Analytic p–d bands of a cubic perovskite and the filling of NaₓWO₃

Problem

Find in closed form the fourteen p–d bands of a cubic perovskite ABO₃ with nearest-neighbour hopping. Show that the π bands are two-dimensional, and obtain their density of states with its edges and its singularity. Then find the Fermi energy of a rigid-band model of NaₓWO₃ as a function of the sodium content.

Solution

1. Premises and conventions

P1. Geometry. The lattice is simple cubic with constant a and unit vectors e_x, e_y, e_z. A metal atom B sits at each lattice point L. The three oxygen atoms O_j of the cell, j = x, y, z, sit at L + (a/2)e_j. The A site at the cube centre supplies electrons and carries no orbital.

P2. Basis. Each B atom carries five d orbitals and each oxygen atom three p orbitals. These fourteen real orbitals per cell are taken as orthonormal. The angular forms of the d orbitals, all with the same norm, are

t_2g:  d_xy = √3 xy,  d_yz = √3 yz,  d_zx = √3 zx,
e_g:  u = (3z² − r²)/2,  v = (√3/2)(x² − y²).

We also write u_x = (3x² − r²)/2, u_y = (3y² − r²)/2 and u_z = u. Each orbital p_j has its positive lobe along +e_j.

P3. On-site energies. The electrons are independent, and the Hamiltonian H does not act on spin. Its on-site part is diagonal, with energy E_t for t_2g, E_e for e_g, E_σ for the p orbital along the B–O bond and E_π for the two p orbitals across it. We take E_σ ≤ E_π < E_t < E_e and define

Δ = E_t − E_π,  E_m = (E_t + E_π)/2.

P4. Hopping. H connects each B atom with its six oxygen neighbours, and all other intersite elements are zero. The elements have the two-centre form: they conserve the angular momentum about the bond axis. Two real, nonzero constants remain, the Slater–Koster integrals V_pdσ and V_pdπ, which we abbreviate and fix in sign by

V_σ = ⟨u_j at 0|H|p_j at (a/2)e_j⟩,
V_π = ⟨d_jl at 0|H|p_l at (a/2)e_j⟩,  l ≠ j.

Bloch sums carry the phase exp[ik·(L + τ)], where τ is the position of the orbital in the cell. The Brillouin zone is −π/a < k_j ≤ π/a, and

S_j = sin(k_j a/2).

2. The Bloch Hamiltonian splits into four blocks

Let t be the element between a d orbital at the origin and a p orbital at +(a/2)e_j. Inversion through the B atom leaves H and the d orbital unchanged. It carries the p orbital into minus the like-named orbital at −(a/2)e_j, so the element with that second neighbour is −t. The two neighbours together give

H_dp(k) = t[exp(ik_j a/2) − exp(−ik_j a/2)] = 2i t S_j.  (1)

Now sort the orbitals by the magnitude of their angular momentum about the bond axis j. The orbitals u_j and p_j have 0 (σ type). The two orbitals d_jl and the two orbitals p_l with l ≠ j have 1 (π type). The remaining two d orbitals have 2 (δ type), find no p partner and by P4 do not couple along this bond.

Hence p_l on O_j couples to the single d orbital d_jl, and p_j on O_j couples to the single combination u_j, which lies in the e_g space. The 14 × 14 matrix falls into the following blocks:

• a 3 × 3 π block made of d_xy, p_y on O_x and p_x on O_y;
• two more π blocks, built on d_yz and d_zx by cyclic permutation of the axes;
• a 5 × 5 σ block made of u, v, p_x on O_x, p_y on O_y and p_z on O_z.

The count is 3 × 3 + 5 = 14, so each orbital has been used once.

3. Solution of a general block

Each block has n d orbitals of one energy E_d and n + 1 p orbitals of one energy E_p < E_d. They are joined by an n × (n + 1) matrix T with entries of the form (1). For the vectors of amplitudes c_d and c_p the eigenvalue problem reads

(E − E_d)c_d = T c_p,  (E − E_p)c_p = T†c_d.  (2)

The n × n matrix TT† is Hermitian and positive semidefinite. It therefore has orthonormal eigenvectors φ with eigenvalues W ≥ 0.

For W > 0 define the p combination χ = T†φ/√W. It is normalized, because φ†TT†φ = W, and it obeys Tχ = √W φ. Orthogonal vectors φ give orthogonal vectors χ. Each pair (φ, χ) thus spans a closed two-level problem with diagonal elements E_d and E_p and off-diagonal element √W. Its secular equation is

(E − E_d)(E − E_p) = W,  (3)

with the roots

E_± = (E_d + E_p)/2 ± √[(E_d − E_p)²/4 + W].  (4)

A p combination orthogonal to all the χ is annihilated by T and has the energy E_p. When all n eigenvalues W are positive, one such combination is left over, so each block has one flat nonbonding band at E_p. If an eigenvalue W is zero, then T†φ = 0: the vector φ has the energy E_d, and one more p combination stays at E_p. These are the two values of (4) at W = 0, so (4) covers this case as well.

Since W ≥ 0, the antibonding root obeys E_+ ≥ E_d and the bonding root obeys E_− ≤ E_p.

The second equation of (2), combined with (3), gives the ratio of weights |c_p|²/|c_d|² = W/(E − E_p)² = (E − E_d)/(E − E_p). The d weight of a normalized state of the pair is then

w_d = (E − E_p)/(2E − E_d − E_p).  (5)

It remains to find W for each block.

4. The π bands

For the d_xy block, n = 1, E_d = E_t and E_p = E_π. By (1) and P4 the coupling matrix is the row

T = 2iV_π (S_x, S_y),

and TT† is the single number 4V_π²(S_x² + S_y²). For the block built on d_jl, with jl = xy, yz or zx, we obtain

W = 4V_π²(S_j² + S_l²),
E_± = E_m ± √[Δ²/4 + 4V_π²(S_j² + S_l²)].  (6)

The upper band is called π* and the lower band π. The third band of each block is flat at E_π.

The xy bands do not depend on k_z. The three orbitals of this block lie in one BO₂ plane, and by part 2 none of them has a matrix element to an orbital outside the plane. Each π block is therefore a two-dimensional system on a square lattice, and the three blocks belong to the three families of cube planes.

W runs from 0 to 8V_π², so each π* band extends from E_t to

E_top = E_m + √(Δ²/4 + 8V_π²).  (7)

Near the bottom, S_j ≈ k_j a/2 and the square root in (6) is Δ/2 + W/Δ to first order in W. For the xy band this gives

E_+ ≈ E_t + V_π²a²(k_x² + k_y²)/Δ.

Comparison with ½ħ²(k_x² + k_y²)/m* gives the in-plane band-edge mass

m* = ħ²Δ/(2V_π²a²).  (8)

5. The σ bands

Here n = 2, E_d = E_e and E_p = E_σ. Substituting r² = x² + y² + z² in the forms of P2 shows that

u_x = −u/2 + (√3/2)v,  u_y = −u/2 − (√3/2)v,  u_z = u.

In the basis (u, v) these are the unit vectors n_x = (−1/2, √3/2), n_y = (−1/2, −√3/2) and n_z = (1, 0). The orbital p_j on O_j couples to u_j with strength V_σ, so column j of T is 2iV_σ S_j n_j. The two rows of T are

row u:  iV_σ (−S_x, −S_y, 2S_z),
row v:  iV_σ (√3 S_x, −√3 S_y, 0).

The elements of the symmetric matrix TT† follow by multiplication:

(TT†)_uu = V_σ²(S_x² + S_y² + 4S_z²),
(TT†)_vv = 3V_σ²(S_x² + S_y²),
(TT†)_uv = −√3 V_σ²(S_x² − S_y²).

Introduce

P = S_x² + S_y² + S_z²,
Q = S_x²S_y² + S_y²S_z² + S_z²S_x²,

where each pair of axes occurs once in Q. The trace of TT† is 4V_σ²P. Its determinant is

3V_σ⁴[(S_x² + S_y²)² + 4S_z²(S_x² + S_y²) − (S_x² − S_y²)²] = 12V_σ⁴Q.

The eigenvalues therefore solve W² − 4V_σ²PW + 12V_σ⁴Q = 0, whose roots are 2V_σ²[P ± √(P² − 3Q)]. Since P² = S_x⁴ + S_y⁴ + S_z⁴ + 2Q, they are

W_± = 2V_σ²[S_x² + S_y² + S_z² ± √(S_x⁴ + S_y⁴ + S_z⁴ − Q)].  (9)

The radicand equals ½[(S_x² − S_y²)² + (S_y² − S_z²)² + (S_z² − S_x²)²], so the roots are real. Equation (4) turns them into the bands

E = (E_e + E_σ)/2 ± √[(E_e − E_σ)²/4 + W],  W = W_+ or W_−.  (10)

The sign in (10) is independent of the sign in (9). There are thus two antibonding bands σ* and two bonding bands σ, besides the flat band at E_σ. Equations (6) and (9) contain the squares of V_π and V_σ, so the signs fixed in P4 drop out of the spectrum.

To bound W, write TT† = 4V_σ² Σ_j S_j² n_j n_jᵀ. Each term is positive semidefinite, S_j² ≤ 1, and Σ_j n_j n_jᵀ is 3/2 times the unit matrix. Hence 0 ≤ W ≤ 6V_σ².

At the symmetry points, with k in units of π/a, equations (6) and (9) give:

Point | k | W/V_π² for xy, yz, zx | W_+/V_σ², W_−/V_σ²
Γ | (0, 0, 0) | 0, 0, 0 | 0, 0
X | (1, 0, 0) | 4, 0, 4 | 4, 0
M | (1, 1, 0) | 8, 4, 4 | 6, 2
R | (1, 1, 1) | 8, 8, 8 | 6, 6

Both bounds on the σ eigenvalues are reached, so the σ* bands extend from E_e to the upper root of (10) at W = 6V_σ².

The whole spectrum can now be ordered. Five bonding bands and four flat bands lie at or below E_π, with three of the flat bands at E_π itself. Five antibonding bands lie at or above E_t, and the π* bands reach E_t at Γ. The nine lower bands are separated from the five upper bands by the gap Δ.

6. Density of states of the π bands

Take the xy block and put θ_x = k_x a, θ_y = k_y a. With 2 sin²(θ/2) = 1 − cos θ, equation (6) becomes W = 2V_π²η, where

η = 2 − cos θ_x − cos θ_y,  0 ≤ η ≤ 4.

By (3), η is a function of the energy:

η(E) = (E − E_t)(E − E_π)/(2V_π²),  dη/dE = (E − E_m)/V_π².  (11)

We first find the distribution ρ(η) of this variable over the zone, normalized to 1. The average over k_z gives a factor 1, and η is even in both angles, so

ρ(η) = (1/π²) ∫₀^π dθ_x ∫₀^π dθ_y δ(η − 2 + cos θ_x + cos θ_y).

Replacing both angles by π − θ shows that ρ(4 − η) = ρ(η). It is therefore enough to treat 0 < η < 2. Put ε = 2 − η and c = cos θ_x. The delta function fixes cos θ_y = ε − c and contributes the factor 1/sin θ_y. Both cosines lie between −1 and 1 when ε − 1 ≤ c ≤ 1, so

ρ = (1/π²) ∫ dc / √[(1 − c²)(1 − (ε − c)²)],  c from ε − 1 to 1.

Shift the variable by c = ε/2 + s, and define b₁ = 1 − ε/2 and b₂ = 1 + ε/2. The four linear factors of the radicand pair up into (b₁² − s²)(b₂² − s²), and s runs from −b₁ to b₁. The substitution s = b₁ sin ψ then gives

ρ = (2/π²) ∫₀^(π/2) dψ / √(b₂² − b₁² sin²ψ) = [2/(π²b₂)] K(b₁²/b₂²).

Here K is the complete elliptic integral of the first kind, written as a function of the parameter m, the square of the modulus:

K(m) = ∫₀^(π/2) dψ / √(1 − m sin²ψ).

Landen's transformation states that (1 + κ)K(κ²) = K(4κ/(1 + κ)²) for 0 ≤ κ < 1. Choose κ = b₁/b₂. Because b₁ + b₂ = 2, we have 1 + κ = 2/b₂ and 4κ/(1 + κ)² = b₁b₂ = 1 − ε²/4. Therefore

ρ(η) = K(1 − (2 − η)²/4)/π² = K(η − η²/4)/π².  (12)

This expression is unchanged by η → 4 − η, so it holds for 2 < η < 4 as well.

The density of states of one band is ρ|dη/dE|. The three blocks contribute equally, and spin gives a factor 2. The number of states per cell and unit energy in the dispersive π and π* bands is thus

g(E) = 6|E − E_m| K(η − η²/4)/(π²V_π²),  η = η(E),  (13)

for 0 ≤ η(E) ≤ 4, and zero at other energies. It is symmetric about E_m, and it integrates to 6 over the π* bands and to 6 over the π bands. The three flat π bands add 6δ(E − E_π).

Step edges. At η = 0 and η = 4 the parameter of K vanishes, and K(0) = π/2. The π* density of states therefore jumps from zero to a finite value at the bottom of the band, and from a finite value to zero at the top:

g₀ = g(E_t) = 3Δ/(2πV_π²),
g(E_top) = 3√(Δ²/4 + 8V_π²)/(πV_π²).  (14)

By (8), g₀ = 3m*a²/(πħ²). This is the density of states of three two-dimensional electron gases of mass m*, spin included, on the area a².

Logarithmic singularity. The points (θ_x, θ_y) = (π, 0) and (0, π) are saddle points of η, at which η = 2. In the π* band they lie at the energy

E_s = E_m + D,  D = √(Δ²/4 + 4V_π²).  (15)

As m → 1, K(m) approaches ln[4/√(1 − m)], which here equals ln(8/|η − 2|). Near E_s, equation (11) gives η − 2 ≈ D(E − E_s)/V_π². Hence

g(E) ≈ [6D/(π²V_π²)] ln[8V_π²/(D|E − E_s|)]  as E → E_s.  (16)

7. Filling of the bands in NaₓWO₃

From here on x denotes the sodium content, and B is tungsten. One more premise is needed.

P5. Rigid bands. The cubic structure and all parameters of P1–P4 are taken to be independent of x for 0 ≤ x ≤ 1, and the temperature is zero. Each tungsten atom gives six electrons to the fourteen bands, each oxygen atom four and each sodium atom one.

A cell then holds 6 + 3 × 4 + x = 18 + x electrons. The nine lower bands take 18 of them. The remaining x electrons enter the three π* bands, provided that the Fermi energy E_F lies below the bottom E_e of the σ* bands. With η_F = η(E_F), equation (12) gives the filling condition

x = (6/π²) ∫₀^η_F K(η − η²/4) dη.  (17)

The integrand is positive, so (17) fixes η_F uniquely. No energy parameter appears in it, so η_F is a function of x alone. The parameters enter through (6):

E_F = E_m + √(Δ²/4 + 2V_π²η_F).  (18)

The symmetry of ρ places half of the π* states below η = 2, so the saddle point would be reached with three π* electrons per cell. For x ≤ 1 we therefore have η_F < 2 and E_F < E_s.

The Fermi contour of the xy band, cos θ_x + cos θ_y = 2 − η_F, is then a closed curve around the origin. It cuts each of the two axes at the distance

θ_F = arccos(1 − η_F) < π.  (19)

Since the band does not depend on k_z, its Fermi surface is a cylinder along k_z with this cross-section. The full Fermi surface consists of three such cylinders along the three cube axes. Each encloses the fraction x/6 of the zone. Computing that fraction as an area gives a second form of (17):

x = (6/π²) ∫₀^θ_F arccos(2 − η_F − cos θ) dθ.  (20)

For an explicit expansion, insert m = η − η²/4 into K(m) = (π/2)(1 + m/4 + 9m²/64 + …). This gives K = (π/2)(1 + η/4 + 5η²/64 + …), and term-by-term integration of (17) yields

πx/3 = η_F + η_F²/8 + 5η_F³/192 + … .

With ξ = πx/3, inversion of the series gives

η_F = ξ − ξ²/8 + ξ³/192 + … .  (21)

To first order in x, equations (18) and (21) reduce to

E_F − E_t ≈ x/g₀ = 2πV_π²x/(3Δ).  (22)

The Fermi energy thus starts linearly in x, as a consequence of the step edge. For 0 < η < 2 both factors |E − E_m| and K in (13) increase with the energy. So g(E_F) increases with x, the slope dE_F/dx = 1/g(E_F) decreases, and E_F − E_t stays below the straight line (22).

Equations (1)–(16) hold under P1–P4. Equations (17)–(22) require in addition P5 and E_F < E_e.

8. Numerical illustration

We take the following assumed parameters: E_π = 0 eV (the zero of energy), E_σ = −1 eV, E_t = 3 eV, E_e = 5 eV, V_π = 1.5 eV, V_σ = 3 eV and a = 0.4 nm. The numbers below are those of this model of NaₓWO₃, not of the material.

The gap is Δ = 3.00 eV. By (7) the π* bands extend from E_t to E_top = 6.00 eV, and by (15) their logarithmic singularity lies at E_s = 4.85 eV. By (10) the σ* bands extend from E_e to 9.94 eV. The band-edge mass (8) is 0.317 times the free-electron mass. The steps (14) are g₀ = 0.637 and g(E_top) = 1.91 states per eV and cell.

The density of states g(E) of the π* bands alone is plotted from (13) for Δ = 3.00 eV and V_π = 1.5 eV, together with the logarithmic form (16), which it approaches near E_s. It jumps from zero to g₀ at E_t, diverges at E_s and drops back to zero in a second step at E_top. The line at 4.02 eV marks the Fermi energy (18) for x = 1, so the sodium electrons fill only the rising part below the singularity.

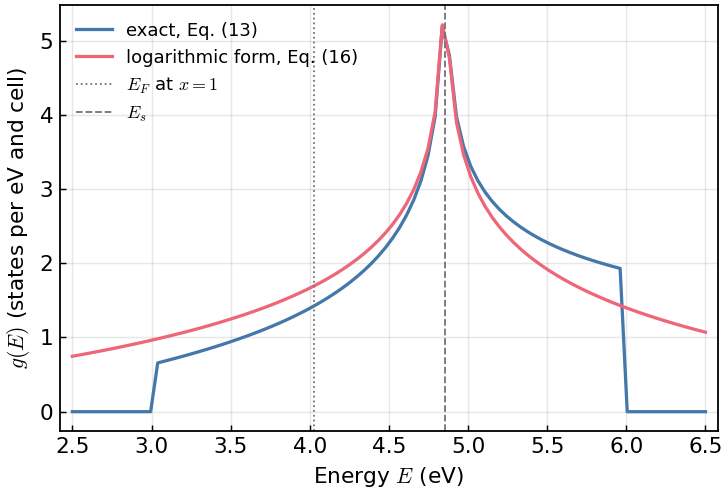

For each x we solve (17) for η_F. We then obtain E_F from (18), g(E_F) from (13), the d weight at the Fermi energy from (5) and θ_F from (19).

x | η_F | E_F − E_t (eV) | g(E_F) (per eV and cell) | w_d | θ_F/π
→ 0 | 0 | 0 | 0.637 | 1 | 0
0.25 | 0.253 | 0.341 | 0.835 | 0.907 | 0.232
0.5 | 0.490 | 0.611 | 1.026 | 0.855 | 0.330
0.75 | 0.711 | 0.834 | 1.219 | 0.821 | 0.407
1 | 0.916 | 1.024 | 1.421 | 0.797 | 0.473

At x = 1 the three terms of (21) give η_F = 0.9161, against 0.9157 from (17). The linear law (22) gives E_F − E_t = 1.57 eV there, above the value 1.02 eV from (18).

The highest Fermi energy, reached at x = 1, is 4.02 eV. It lies 0.98 eV below E_e, so the σ* bands are empty and the condition for (17) is met over the whole range of x. It also lies 0.83 eV below the logarithmic singularity. As x goes from 0 to 1, the Fermi energy of the model rises by 1.02 eV within the π* bands, and the density of states at the Fermi energy grows from its step value by a factor of 2.23.